\section*{Brooks--Herring mobility in boron-doped diamond: which line of my derivation is wrong?}

\subsection*{Question}

I want the hole mobility set by ionised impurities alone in boron-doped diamond at 400 K, with 10¹⁶ ionised centres per cubic centimetre. I have been told that my result is wrong and that the algebra is not to blame. Which line fails, and how large is the error?

\textbf{Model.} The holes are nondegenerate and occupy one isotropic parabolic band with an assumed mass $m$ of 0.7 electron masses. The static dielectric constant is 5.7 (compiled value, 300 K, Ioffe Institute), assumed unchanged at 400 K, and $\varepsilon$ is this number times $\varepsilon_0$. There are no donors, so the ionised acceptors, of density $N_I$, are balanced by an equal density of holes. I assume that these free holes do all the screening, so the screening density is $n'=N_I$. SI units are used, and $e>0$.

\textbf{Wrong attempt.} A hole sees each ionised acceptor through
\begin{equation}
U(r)=-\frac{e^2}{4\pi\varepsilon r}\,e^{-r/L},\qquad L^2=\frac{\varepsilon kT}{e^2n'} .
\label{eq:U}
\end{equation}
I write $K$ for the wave number and $E$ for the energy, with $(\hbar K)^2=2mE$, and set
\begin{equation}
a=\frac{4\pi\varepsilon\hbar^2}{me^2},\qquad \eta=\frac{1}{Ka},\qquad b=4(KL)^2 .
\label{eq:defs}
\end{equation}
At $E=3kT$ I find $KL=$ 45.4. My next line reads:
\begin{quote}
``Since $KL\gg1$, the hole is fast, and the Born amplitude may be used.''
\end{quote}
With momentum transfer $q^2=2(1-\cos\theta)K^2$, that amplitude is
\begin{equation}
f_B(\theta)=\frac{2}{a\,(q^2+L^{-2})} .
\label{eq:fB}
\end{equation}
Weighting $|f_B|^2$ with $1-\cos\theta$ and substituting $s=q^2L^2$ gives the transport cross-section
\begin{equation}
\sigma_B=\frac{2\pi\eta^2}{K^2}\int_0^b\frac{s\,ds}{(1+s)^2}
=\frac{2\pi\eta^2}{K^2}\,G_B,\qquad
G_B=\ln(1+b)-\frac{b}{1+b} .
\label{eq:sB}
\end{equation}
For independent centres, $1/\tau=N_I(\hbar K/m)\sigma_B$, hence
\begin{equation}
\tau(E)=\frac{16\sqrt2\,\pi\varepsilon^2\sqrt m\,E^{3/2}}{e^4N_I\,G_B} .
\label{eq:tau}
\end{equation}
The nondegenerate average, with $x=E/kT$, is
\begin{equation}
\langle\tau\rangle=\frac{4}{3\sqrt\pi}\int_0^\infty x^{3/2}\,\tau\,e^{-x}\,dx .
\label{eq:avg}
\end{equation}
Apart from $G_B$, the integrand is proportional to $x^3e^{-x}$, which peaks at $x=3$. I therefore fix $G_B$ at $E=3kT$. The remaining integral equals 6, and $\mu=e\langle\tau\rangle/m$ becomes
\begin{equation}
\mu_B=\frac{128\sqrt{2\pi}\,\varepsilon^2(kT)^{3/2}}{e^3\sqrt m\,N_I\,G_B},\qquad
b=\frac{24\,m\,\varepsilon\,(kT)^2}{\hbar^2e^2n'} .
\label{eq:muB}
\end{equation}
My (wrong) answer is 1.27 m$^2$/(V\,s).

\subsection*{Answer}

Your algebra from \eqref{eq:fB} to \eqref{eq:muB} is right for the Born amplitude. The quoted sentence that admits this amplitude is the faulty line. With the phase shifts treated properly, your model gives 1.77 m$^2$/(V\,s), so your value is too low by 28\,\%.

\subsubsection*{The symptom: one term of the sum is too large}

For a central potential with phase shifts $\delta_l$, the transport cross-section is
\begin{equation}
\sigma=\frac{4\pi}{K^2}\sum_{l=0}^{\infty}(l+1)\sin^2(\delta_l-\delta_{l+1}) .
\label{eq:pw}
\end{equation}
No squared sine can exceed 1. The Born approximation replaces each one by $(\delta_l^B-\delta_{l+1}^B)^2$, where
\begin{equation}
\delta_l^B=\eta\,Q_l(z),\qquad z=1+\frac{1}{2(KL)^2},
\label{eq:dB}
\end{equation}
and $Q_l$ is the Legendre function of the second kind. The sum of these squares reproduces \eqref{eq:sB}. Its first two phase shifts obey
\begin{equation}
\delta_0^B=\frac{\eta}{2}\ln(1+b),\qquad
\delta_0^B-\delta_1^B=\eta\left[1-\frac{\ln(1+b)}{b}\right] .
\label{eq:first}
\end{equation}

Put in your numbers at $E=3kT$. The Coulomb parameter $\eta$ is 1.68, and $\delta_0^B$ is 7.59 rad. The square of the difference $\delta_0^B-\delta_1^B$ is 2.83, where unitarity allows at most 1. Your cross-section therefore contains a term that no potential can produce.

\subsubsection*{Why the faulty line fails}

The product $KL$ compares the screening length with the wavelength. It does not measure the strength of the potential. The cross-section depends on the differences of neighbouring phase shifts, and by \eqref{eq:first} the first Born difference tends to $\eta$ as $KL\to\infty$. A large $KL$ therefore does not make it small; for that, $\eta\ll1$ is needed as well. The parameter $\eta$ satisfies
\begin{equation}
\eta^2\big|_{E=3kT}=\frac{me^4}{96\pi^2\varepsilon^2\hbar^2\,kT} .
\label{eq:eta}
\end{equation}
In your model it falls to 1 at 1130 K. On this scale 400 K is a low temperature.

\subsubsection*{The mended derivation}

Keep \eqref{eq:U} and \eqref{eq:pw}, and take the leading result for $KL\to\infty$ at fixed $\eta$. The working condition is $KL\gg1+\eta^2$. In your case $KL$ is more than ten times $1+\eta^2$. Choose a dividing value $l_0$ with $l_0\gg1+\eta$ and $l_0^2\ll KL$.

\textbf{Low waves, $l<l_0$.} For $r\ll L$ the potential is the bare Coulomb potential plus the constant $e^2/(4\pi\varepsilon L)$. This constant is a fraction $2\eta/(KL)$ of $E$, which tends to zero. Pick a radius $r_1$ with $l_0^2/K\ll r_1\ll L$. There the Coulomb waves have reached their asymptotic form. Beyond $r_1$, the centrifugal term changes the phase by at most the order of $l_0^2/(Kr_1)$, so neighbouring waves gain the same further phase to leading order. Their difference is thus the Coulomb one. With $\delta_l=\arg\Gamma(l+1-i\eta)$ up to a part independent of $l$,
\begin{equation}
\delta_l-\delta_{l+1}=\arctan\frac{\eta}{l+1},\qquad
\sin^2(\delta_l-\delta_{l+1})=\frac{\eta^2}{(l+1)^2+\eta^2} .
\label{eq:coul}
\end{equation}
In the same limit $z\to1$, and $Q_l-Q_{l+1}\to1/(l+1)$. The Born approximation therefore uses $\eta^2/(l+1)^2$ in place of the last expression.

\textbf{High waves, $l\ge l_0$.} Here the phase differences are at most of order $\eta/l_0$, and first order in $U$ suffices. Relative corrections are of order $\eta^2/l^2$ and $\eta/(KL)$. Their weights $\eta^2/(l+1)$ add up to the order of $\eta^2\ln(KL/l_0)$ before screening ends the sum. The summed corrections vanish as $KL\to\infty$ and then $l_0\to\infty$.

The change from the Born sum thus comes from the low waves. With $n=l+1$, it is
\begin{equation}
\sum_{n=1}^{\infty}\left[\frac{n\eta^2}{n^2+\eta^2}-\frac{\eta^2}{n}\right]
=-\eta^2\Lambda(\eta),
\label{eq:change}
\end{equation}
where
\begin{equation}
\Lambda(\eta)=\sum_{n=1}^{\infty}\frac{\eta^2}{n(n^2+\eta^2)}
=\operatorname{Re}\psi(1+i\eta)+\gamma .
\label{eq:S}
\end{equation}
Here $\psi$ is the digamma function and $\gamma$ is Euler's constant. Adding this change to the Born sum, which is $\eta^2G_B/2$, gives
\begin{equation}
\sigma=\frac{2\pi\eta^2}{K^2}\left[G_B-2\Lambda(\eta)\right] .
\label{eq:sigma}
\end{equation}
Carry this through \eqref{eq:tau} and \eqref{eq:avg}, and fix the whole bracket at $E=3kT$, the convention you used for $G_B$:
\begin{equation}
\mu=\frac{128\sqrt{2\pi}\,\varepsilon^2(kT)^{3/2}}
{e^3\sqrt m\,N_I\left[\ln(1+b)-\dfrac{b}{1+b}-2\Lambda(\eta)\right]} .
\label{eq:mu}
\end{equation}
Here $b$ is taken from \eqref{eq:muB} and $\eta$ from \eqref{eq:eta}. As $\eta\to0$, $\Lambda$ vanishes and your formula returns.

\subsubsection*{A check from classical orbits}

The opposite limit, $\eta\gg1$, can be found without phase shifts. Let $\beta=\eta/K$, the impact parameter for a right-angle deflection in the bare Coulomb field, and let $\beta\ll L$. Divide the impact parameters at $p_0$, with $\beta\ll p_0\ll L$. Closer orbits are Coulomb orbits and contribute $4\pi\beta^2\ln(p_0/\beta)$. For wider orbits the deflection is small and equals $(2\beta/L)K_1(p/L)$, where $K_1$ is a modified Bessel function. They contribute
\begin{equation}
4\pi\beta^2\int_{p_0/L}^{\infty}x\,K_1^2(x)\,dx
\simeq4\pi\beta^2\left[\ln\frac{L}{p_0}+\ln2-\gamma-\frac12\right] .
\label{eq:wide}
\end{equation}
The dividing value cancels in the sum:
\begin{equation}
\sigma_{\mathrm{cl}}=4\pi\beta^2\left[\ln\frac{L}{\beta}+\ln2-\gamma-\frac12\right] .
\label{eq:cl}
\end{equation}
Equation \eqref{eq:sigma} gives the same result, because $G_B\to2\ln(2KL)-1$ and $\Lambda\to\ln\eta+\gamma$. The Born expression lacks the term $\ln\eta+\gamma$ and fails this check.

\subsubsection*{Size of the error in your case}

At 400 K your Born bracket $G_B$ is 8.02, and the missing term $2\Lambda$ is 2.26. Since the prefactors of \eqref{eq:muB} and \eqref{eq:mu} agree,
\begin{equation}
\frac{\mu-\mu_B}{\mu}=\frac{2\Lambda}{G_B} .
\label{eq:err}
\end{equation}
The mobility rises from 1.27 to 1.77 m$^2$/(V\,s), a factor of 1.39. Both values belong to the model with the assumed mass and screening density.

The plot below shows the relative error \eqref{eq:err} against temperature for three screening densities $n'=N_I$, each held fixed along its curve, with the mass kept at 0.7 electron masses and the dielectric constant at 5.7. Your case is the left end of the top curve. The error falls as the temperature rises, and at any one temperature it is larger for the higher screening density.

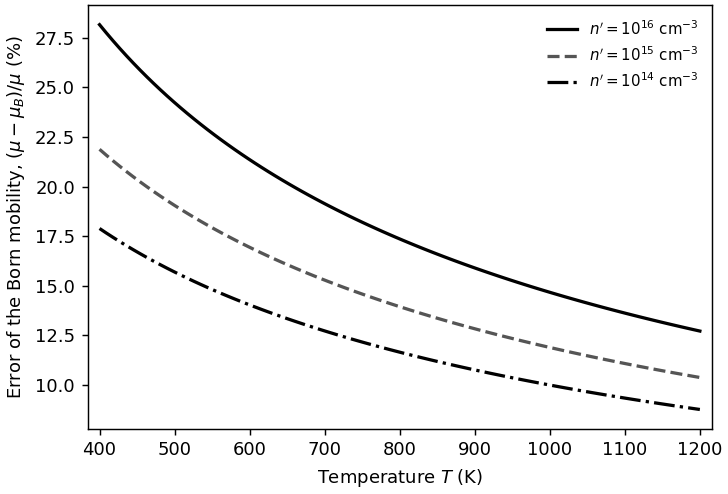

Equation \eqref{eq:err} also shows how the error moves, within the condition $KL\gg1+\eta^2$:
\begin{itemize}
\item \textbf{Lower temperature} at fixed $N_I$ and $n'$ raises $\eta$ and lowers $b$. Then $\Lambda$ grows, $G_B$ shrinks, and the error increases. At 800 K, with both densities held fixed, it is 17\,\%.
\item \textbf{Stronger screening} at fixed temperature lowers $b$ and leaves $\eta$ unchanged. Then $G_B$ shrinks while $\Lambda$ stays the same, and the error again increases.
\end{itemize}

If $KL\gg1+\eta^2$ does not hold, the premise of \eqref{eq:mu} is gone. In that case solve the radial equation with \eqref{eq:U} for each $\delta_l$ and insert the phase shifts in \eqref{eq:pw}. So compute $\eta$ and $KL$ first: where $KL\gg1+\eta^2$, the condition under which \eqref{eq:mu} was derived, the Born formula needs $2\Lambda(\eta)\ll G_B$.